\section*{Appendix: Friar correction to the size shift of hydrogen $1s$}

\subsection*{Problem}

An electron of reduced mass $\mu$ obeys the Schr\"odinger equation in the field of a static nucleus of charge $Ze$. The spherical charge density $\rho$ is normalized to one, has moments $\langle r^k\rangle$, and falls off at least exponentially on the scale $r_N=\langle r^2\rangle^{1/2}$. With $\hbar=c=1$, the Bohr radius is $a=1/(Z\alpha\mu)$.

Find the shift of an $ns$ level from its point-nucleus position through third order in $r_N/a\ll1$. Evaluate it for hydrogen $1s$, taking a model proton with an assumed $r_N=0.85$~fm and an exponential, Gaussian or uniform profile. Use $1/\alpha=137.036$, $m_ec^2=511.00$~keV, $m_p/m_e=1836.15$, $\hbar c=197.33$~eV\,nm and $h=4.1357$~eV\,fs.

\subsection*{Solution}

By Gauss's law, the potential energy differs from $-Z\alpha/r$ by
\begin{equation}
\delta V(r)=Z\alpha\int_{r'>r}\rho(r')\left(\frac1r-\frac1{r'}\right)d^3r'.
\end{equation}
Within its range, the unperturbed wave function is $\psi=\psi_0[1-r/a+O(r^2/a^2)]$, with $\psi_0^2=1/(\pi n^3a^3)$. Integrating over $r$ before $r'$ gives the first-order shift
\begin{equation}
E_1=\psi_0^2\int\delta V\left(1-\frac{2r}{a}\right)d^3r
=\frac{2\pi Z\alpha}{3}\psi_0^2\left[\langle r^2\rangle-\frac{\langle r^3\rangle}{a}\right].
\label{eq:first}
\end{equation}

Each further order of perturbation theory adds a factor of order $\mu r_N^2\,\delta V\sim r_N/a$, so we need just the leading part of the second order. For it, $\psi$ is replaced by $\psi_0$, and the reduced Green function by its short-distance form $\mu/(2\pi|\mathbf r-\mathbf r'|)$, whose Fourier transform is $2\mu/q^2$. The transform of $\delta V$ is $4\pi Z\alpha(1-F)/q^2$, where $F(q)=\langle\sin(qr)/(qr)\rangle$ is the form factor. Hence
\begin{equation}
E_2=-16\mu(Z\alpha)^2\psi_0^2\int_0^\infty\frac{(1-F)^2}{q^4}\,dq.
\end{equation}

Four integrations by parts give $\int_0^\infty(\sin x-x+x^3/6)\,x^{-5}dx=\pi/48$. Setting $x=qr$ and averaging over $\rho$ yields
\begin{equation}
\langle r^3\rangle=\frac{48}{\pi}\int_0^\infty\left[F-1+\frac{q^2r_N^2}{6}\right]\frac{dq}{q^4}.
\label{eq:third}
\end{equation}
The convolution of $\rho$ with itself has form factor $F^2$ and mean square radius $2r_N^2$. Its third moment, the third Zemach moment, is therefore
\begin{equation}
\begin{split}
\langle r^3\rangle_{(2)}&\equiv\iint\rho(r)\rho(r')\,|\mathbf r-\mathbf r'|^3\,d^3r\,d^3r'\\
&=\frac{48}{\pi}\int_0^\infty\left[F^2-1+\frac{q^2r_N^2}{3}\right]\frac{dq}{q^4}.
\end{split}
\label{eq:zemach}
\end{equation}
The bracket in Eq.~\eqref{eq:zemach} minus twice that in Eq.~\eqref{eq:third} equals $(1-F)^2$, so
\begin{equation}
E_2=-\frac{\pi Z\alpha}{3a}\psi_0^2\left[\langle r^3\rangle_{(2)}-2\langle r^3\rangle\right].
\end{equation}
On adding Eq.~\eqref{eq:first}, $\langle r^3\rangle$ cancels:
\begin{equation}
\Delta E=\frac{2(Z\alpha)^4\mu^3r_N^2}{3n^3}-\frac{(Z\alpha)^5\mu^4\langle r^3\rangle_{(2)}}{3n^3}.
\end{equation}
The first term is the leading size shift $\Delta E_S$; the second is Friar's correction $\Delta E_F$.

For $Z=n=1$ and $\mu=m_em_p/(m_e+m_p)$, restoring units gives $\mu c^2=510.72$~keV, $a=\hbar/(\alpha\mu c)=52.95$~pm and $E_a\equiv\alpha^2\mu c^2=27.20$~eV, or $E_a/h=6576$~THz. With $\langle r^3\rangle_{(2)}=Cr_N^3$,
\begin{equation}
\frac{\Delta E_S}{h}=\frac23\,(6576~\mathrm{THz})\left(\frac{0.85~\mathrm{fm}}{52.95~\mathrm{pm}}\right)^2=1.13~\mathrm{MHz},
\end{equation}
\begin{equation}
\frac{\Delta E_F}{h}=-\frac C3\,(6576~\mathrm{THz})\left(\frac{0.85~\mathrm{fm}}{52.95~\mathrm{pm}}\right)^3=-C\times9.07~\mathrm{Hz}.
\end{equation}
Inserting each form factor into Eq.~\eqref{eq:zemach} gives $C$; here $y=\sqrt{5/3}\,qr_N$.

\begin{center}
\begin{tabular}{lccc}
\hline
Profile & $F(q)$ & $C$ & $\Delta E_F/h$ (Hz)\\
\hline
Exponential & $(1+q^2r_N^2/12)^{-2}$ & $35\sqrt3/16=3.79$ & $-34.4$\\
Gaussian & $\exp(-q^2r_N^2/6)$ & $32/(3\sqrt{3\pi})=3.47$ & $-31.5$\\
Uniform & $3(\sin y-y\cos y)/y^3$ & $160\sqrt{15}/189=3.28$ & $-29.7$\\
\hline
\end{tabular}
\end{center}

For these model protons, Friar's term lowers the $1s$ level by 26.3 to 30.4 parts per million of the leading size shift. At fixed $r_N$, the three profiles span 4.63~Hz.

The three curves fall as $-r_N^3$ and fan out, with the exponential profile lowest and the uniform one highest at every radius. They show $\Delta E_F/h$ for hydrogen $1s$ ($Z=n=1$, $\mu$ fixed) against $r_N$, with the assumed 0.85~fm marked. Replacing the uniform profile by the exponential one changes Friar's term as much as increasing $r_N$ by 4.9 percent.

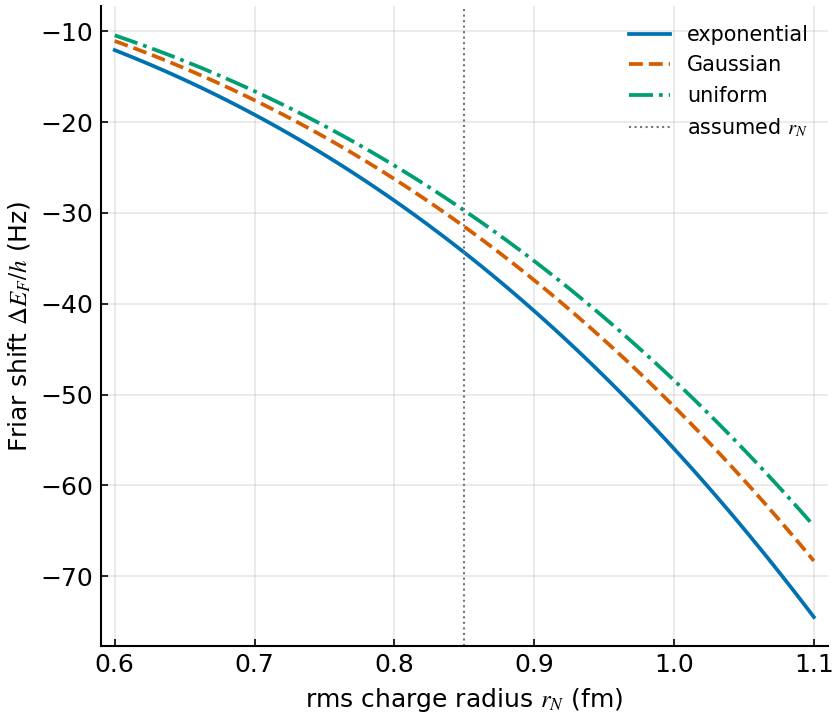

